Free-energy functional of the nonlinear Poisson–Boltzmann equation: a two-site model of a charged TiO₂ sphere

Premises and conventions

SI units are used; e > 0 is the elementary charge and kT the thermal energy. A fixed charge density ρ(r), spread over volumes or surfaces, lies in a medium whose permittivity ε(r) is independent of the field. The mobile ions are point charges zᵢe that form an ideal mixture in the mean potential φ(r). They are exchanged with a reservoir at φ = 0, whose number densities cᵢ satisfy Σ zᵢcᵢ = 0. The function λ(r) is 1 where ions have access and 0 elsewhere. Neither ε nor λ changes during charging, and φ decays fast enough for surface terms at infinity to vanish.

The functional is

G[φ] = ∫ [ρφ − ½ε|∇φ|² − ΔΠ] d³r,  (1)

ΔΠ = kT λ Σ cᵢ [exp(−zᵢeφ/kT) − 1].  (2)

Here ΔΠ is the local excess of the ions' osmotic pressure. In Gaussian units the field term reads ε|∇φ|²/8π, with ε the dielectric constant. The ionic charge density is

ρ_ion = λ Σ zᵢe cᵢ exp(−zᵢeφ/kT) = −∂ΔΠ/∂φ.  (3)

Problem

A TiO₂ sphere of radius a = 2 nm is immersed in 0.1 mol/L NaCl at T = 300 K. Three parameters of the model are assumed: a uniform surface charge Q = +30 e, an ion-free layer of thickness d = 0.3 nm, and a relative permittivity of 80 for the solvent, including that layer. The numerical results belong to this model.

(a) Derive the general properties of G.
(b) Reduce the sphere and its electrolyte to two sites.
(c) Find the stationary point of the model in closed form.
(d) Compare its value with the charging integral and the three-term form.
(e) Compare it with half the product of charge and potential.
(f) Evaluate the results.
(g) Use the model to bound the free energy of the continuum problem.

Solution

(a) The general statement

Vary φ in (1), integrate the field term by parts and use (3):

δG = ∫ [ρ + ρ_ion + ∇·(ε∇φ)] δφ d³r.

G is therefore stationary when

−∇·(ε∇φ) = ρ + ρ_ion,  (4)

which is the Poisson–Boltzmann equation. The second variation is −∫ [ε|∇δφ|² + (∂²ΔΠ/∂φ²) δφ²] d³r. It is negative, because ΔΠ is a constant plus exponentials with non-negative coefficients. Thus G is strictly concave, and the solution of (4) is its unique maximum. Call the maximum value G*.

Now scale the fixed charge to sρ, with 0 ≤ s ≤ 1, and let φₛ be the corresponding solution. The change of φₛ with s does not contribute to dG*/ds, since G is stationary. Hence dG*/ds = ∫ ρφₛ d³r. At s = 0 the neutrality of the reservoir gives φ = 0 and G* = 0, so

G* = ∫₀¹ ds ∫ ρφₛ d³r.  (5)

This is the charging integral ∫ φ dρ, the reversible work of charging with the ions in equilibrium at each stage.

Multiplying (4) by φ and integrating by parts gives ∫ ε|∇φ|² d³r = ∫ (ρ + ρ_ion)φ d³r. Substitution in (1) yields the three-term form

G* = ½∫ ρφ d³r − ½∫ ρ_ion φ d³r − ∫ ΔΠ d³r.  (6)

In the linearised theory ΔΠ is replaced by its second-order expansion, λe²φ² Σ cᵢzᵢ²/(2kT); the first-order term vanishes by neutrality. Equation (3) then gives −½ρ_ion φ = ΔΠ. The last two terms of (6) cancel, leaving G* = ½∫ ρφ d³r.

For a 1:1 salt with number density c of each ion, put u = eφ/kT. Then ΔΠ = 2λckT(cosh u − 1) and ρ_ion = −2λce sinh u, and (6) becomes

G* − ½∫ ρφ d³r = ckT ∫ λ w(u) d³r,  (7)

w(u) = u sinh u − 2(cosh u − 1) = u⁴/12 + u⁶/180 + …

The general term of the series is (2n − 2)u²ⁿ/(2n)!, with n ≥ 2, so w is positive for u ≠ 0. For this salt the nonlinear G* exceeds ½∫ ρφ d³r unless φ vanishes throughout the region open to the ions.

(b) The two-site model

From here on ε is the permittivity of the solvent, and b = a + d.

Site 0 is the sphere, with charge Q, potential φ₀ and λ = 0. A constant potential solves (4) in its charge-free interior. The interior field energy is then zero, and the permittivity of TiO₂ does not enter.

In the ion-free layer a < r < b the potential has the form A + B/r and falls from φ₀ to φ₁. Its field energy is ½C(φ₀ − φ₁)², with

C = 4πεab/d.

Site 1 replaces the whole electrolyte, r > b, by a volume V at the uniform potential φ₁, with λ = 1 and no field term of its own. This replacement defines the model. We fix V by requiring that the model and the continuum agree when both are linearised.

The linearised equation outside b is ∇²φ = κ²φ, with κ² = 2ce²/(εkT). Its decaying solution is φ₁f(r), where

f(r) = (b/r) exp[−κ(r − b)].

This solution contributes −½εφ₁² ∫ (|∇f|² + κ²f²) d³r to G, the integral running over r > b. The linearised site contributes −½εκ²Vφ₁². Integrating by parts and using ∇²f = κ²f, we find that the two agree if

κ²V = ∫ (|∇f|² + κ²f²) d³r = −4πb² f′(b) = 4πb(1 + κb).  (8)

Let N = 2cV be the number of ions on site 1 at zero potential, and let u₁ = eφ₁/kT. The functional becomes a function of two variables,

g(φ₀, φ₁) = Qφ₀ − ½C(φ₀ − φ₁)² − NkT(cosh u₁ − 1).  (9)

Each of the three terms of (1) appears once: the fixed charge on site 0, the field on the link, and the osmotic term on site 1.

(c) The stationary point

Setting the two derivatives of (9) to zero gives

Q = C(φ₀ − φ₁),  C(φ₀ − φ₁) = Ne sinh u₁.  (10)

These are the two-site form of (4). The first is Gauss's law for the sphere. The second says that the ionic charge, Q_ion = −Ne sinh u₁, equals −Q. With the reduced charge x = Q/(Ne), the solution is

φ₁ = (kT/e) arsinh x,  φ₀ = Q/C + (kT/e) arsinh x.  (11)

The matrix of second derivatives of g has diagonal elements −C and −C − C₁ and off-diagonal elements C, where C₁ = (Ne²/kT) cosh u₁. Its trace is negative and its determinant CC₁ is positive. Both eigenvalues are therefore negative, and the stationary point is a maximum, as in (a).

Insert (11) in (9), using cosh u₁ = √(1 + x²) and Qφ₁ = NkT x arsinh x:

g* = Q²/(2C) + NkT [x arsinh x − √(1 + x²) + 1].  (12)

The two parts of (12) can be identified separately. The first is the field energy of the layer. For the second, note that the mean numbers of Na⁺ and Cl⁻ ions on site 1 are n₊ = (N/2)exp(−u₁) and n₋ = (N/2)exp(u₁). The work of drawing these ideal populations from the reservoir, starting from N/2 of each, is

kT Σ± [n± ln(2n±/N) − n± + N/2] = NkT [u₁ sinh u₁ − cosh u₁ + 1].

With sinh u₁ = x this is the second part of (12). The maximum of g is thus the field energy plus the free-energy cost of rearranging the ions, although the field energy enters (9) with a minus sign.

(d) Charging integral and three-term form

Charge the sphere from 0 to Q, with the potential (11) at each intermediate charge q. Integration by parts gives

∫₀ˣ arsinh t dt = x arsinh x − √(1 + x²) + 1,

so that, with q running from 0 to Q,

∫ φ₀(q) dq = Q²/(2C) + NkT [x arsinh x − √(1 + x²) + 1] = g*.

This confirms (5) at every Q.

The three terms of (6) are, in the model,

½Qφ₀ = Q²/(2C) + ½NkT x arsinh x,

−½Q_ion φ₁ = ½NkT x arsinh x,

−VΔΠ = −NkT [√(1 + x²) − 1].

Their sum is again (12). The stationary value, the charging integral and the three-term form are the same function of Q.

(e) Comparison with ½Qφ₀

The last two of the three terms add up to

D = g* − ½Qφ₀ = NkT [½x arsinh x − √(1 + x²) + 1] = ½NkT w(u₁).  (13)

Since N/2 = cV, this is (7) with the integral replaced by the volume of the site. D is positive for every Q ≠ 0, and its expansion begins with NkT x⁴/24.

Linearising the model replaces sinh u₁ by u₁ in (10). The potential of the sphere becomes φ_lin = Q/C + (kT/e)x, which is proportional to Q, and the charging integral gives

g_lin = ½Qφ_lin = Q²/(2C) + ½NkT x² = (Q²/8πε) [1/a − 1/b + 1/(b(1 + κb))].  (14)

By the choice (8), this is also the free energy of the linearised continuum problem. The factor ½ comes from integrating a potential proportional to the charge; the nonlinear potential (11) lacks that proportionality.

Because arsinh t < t for t > 0, the nonlinear charging integral is smaller than the linear one. All three quantities are even in Q, so together with (13) we have

½Qφ₀ < g* < g_lin  for Q ≠ 0.  (15)

Expanding (12) shows that g_lin − g* also begins with NkT x⁴/24. Both gaps are of fourth order in Q, while g* is of second order. The ratios of the three quantities therefore tend to 1 as x → 0.

(f) Numbers

The data give

c = 0.0602 nm⁻³,
1/κ = 0.974 nm,
b = 2.30 nm and κb = 2.36,
C = 1.36 × 10⁻¹⁶ F,
V = 92.2 nm³ and N = 11.1.

For Q = 30 e the reduced charge is x = 2.70, and u₁ = 1.72. The potentials are φ₁ = 44.5 mV and φ₀ = 79.7 mV, whereas the linearised model gives φ_lin = 105 mV. Site 1 holds on average 30.99 Cl⁻ ions and 0.99 Na⁺ ions, whose net charge cancels Q.

The three routes to the free energy give, in units of kT:

Function (9) at its maximum: 92.46 − 20.43 − 20.89 = 51.14.

Charging integral: 20.43 + 30.71 = 51.14.

Three-term form: 46.23 + 25.80 − 20.89 = 51.14.

Thus g* = 1.32 eV. The expression ½Qφ₀, evaluated with the nonlinear potential, falls short of this by 9.6 percent. The linearised value g_lin exceeds it by 19 percent.

The table repeats the calculation for other assumed charges, with energies in units of kT.

Q/e | x | ½Qφ₀ | g* | g_lin | D
3 | 0.270 | 0.6049 | 0.6072 | 0.6096 | 0.00236
10 | 0.901 | 6.317 | 6.525 | 6.774 | 0.207
30 | 2.70 | 46.23 | 51.14 | 60.96 | 4.91
60 | 5.40 | 153.4 | 175.1 | 243.9 | 21.7

Each row obeys (15). In the first row the three energies agree to within one percent, and the leading term Nx⁴/24 = 0.00247 reproduces D/kT to within five percent.

(g) Bounds on the continuum free energy

Take as a trial potential φ_t the function that equals φ₀ in the sphere, has the form A + B/r in the layer and equals φ₁f(r) outside, with φ₀ and φ₁ from (11). The full functional (1) gives

G[φ_t] = Qφ₀ − ½C(φ₀ − φ₁)² − W,

W = 2ckT ∫ [u₁²|∇f|²/(2κ²) + cosh(u₁f) − 1] d³r,

where the integral runs over r > b.

There 0 < f ≤ 1, so the power series of cosh gives cosh(u₁f) − 1 ≤ f²(cosh u₁ − 1). It also gives u₁²/2 ≤ cosh u₁ − 1. With (8), these two inequalities imply W ≤ NkT(cosh u₁ − 1), and hence G[φ_t] ≥ g*. Since G* is the maximum of G, we also have G* ≥ G[φ_t].

For an upper bound, use cosh u − 1 ≥ u²/2 in (1). For any potential, G is then no larger than the linearised functional, whose maximum is (14). Altogether,

g* ≤ G[φ_t] ≤ G* ≤ g_lin.  (16)

For Q = 30 e, numerical integration gives W = 17.05 kT and G[φ_t] = 54.97 kT. The two-site value g* = 51.14 kT is a closed-form lower bound, and the nonlinear Poisson–Boltzmann free energy of the model sphere lies between 54.97 kT and 60.96 kT.

Compared with the linearised value g_lin, the energies G[φ_t], g* and ½Qφ₀ fall further short as the charge grows, in the order required by (15) and (16). The figure shows their ratios to g_lin against Q/e for a = 2 nm, d = 0.3 nm and 0.1 mol/L NaCl at 300 K. The continuum ratio G*/g_lin lies between the curve for G[φ_t] and the horizontal line at 1, an interval that closes as Q → 0.

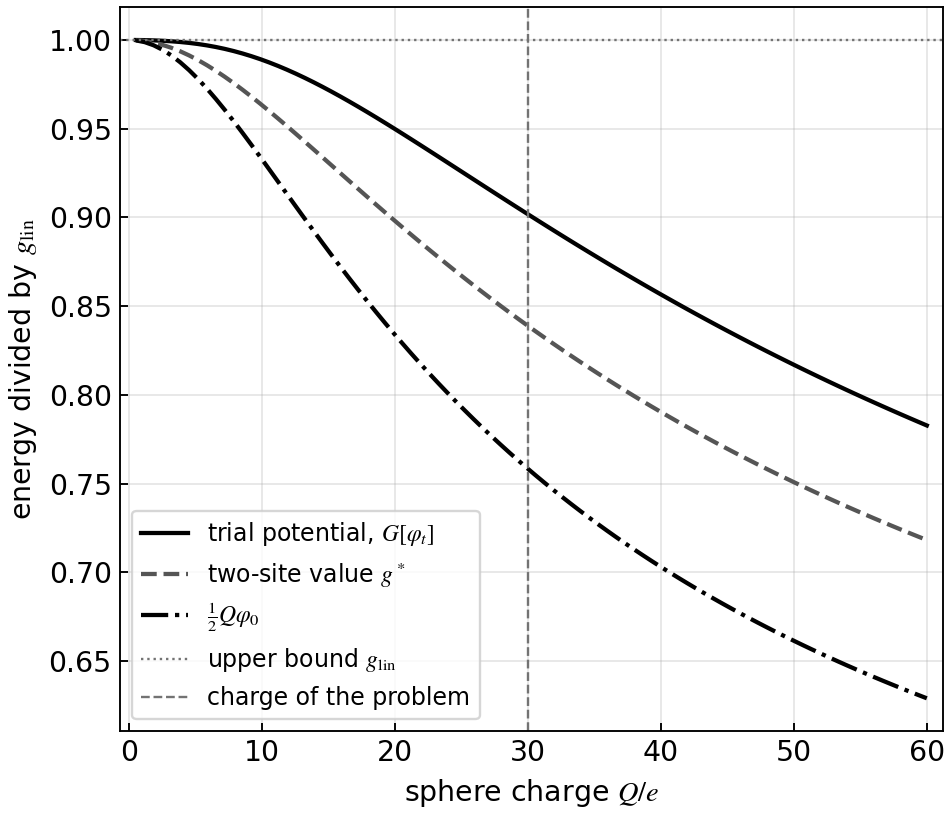

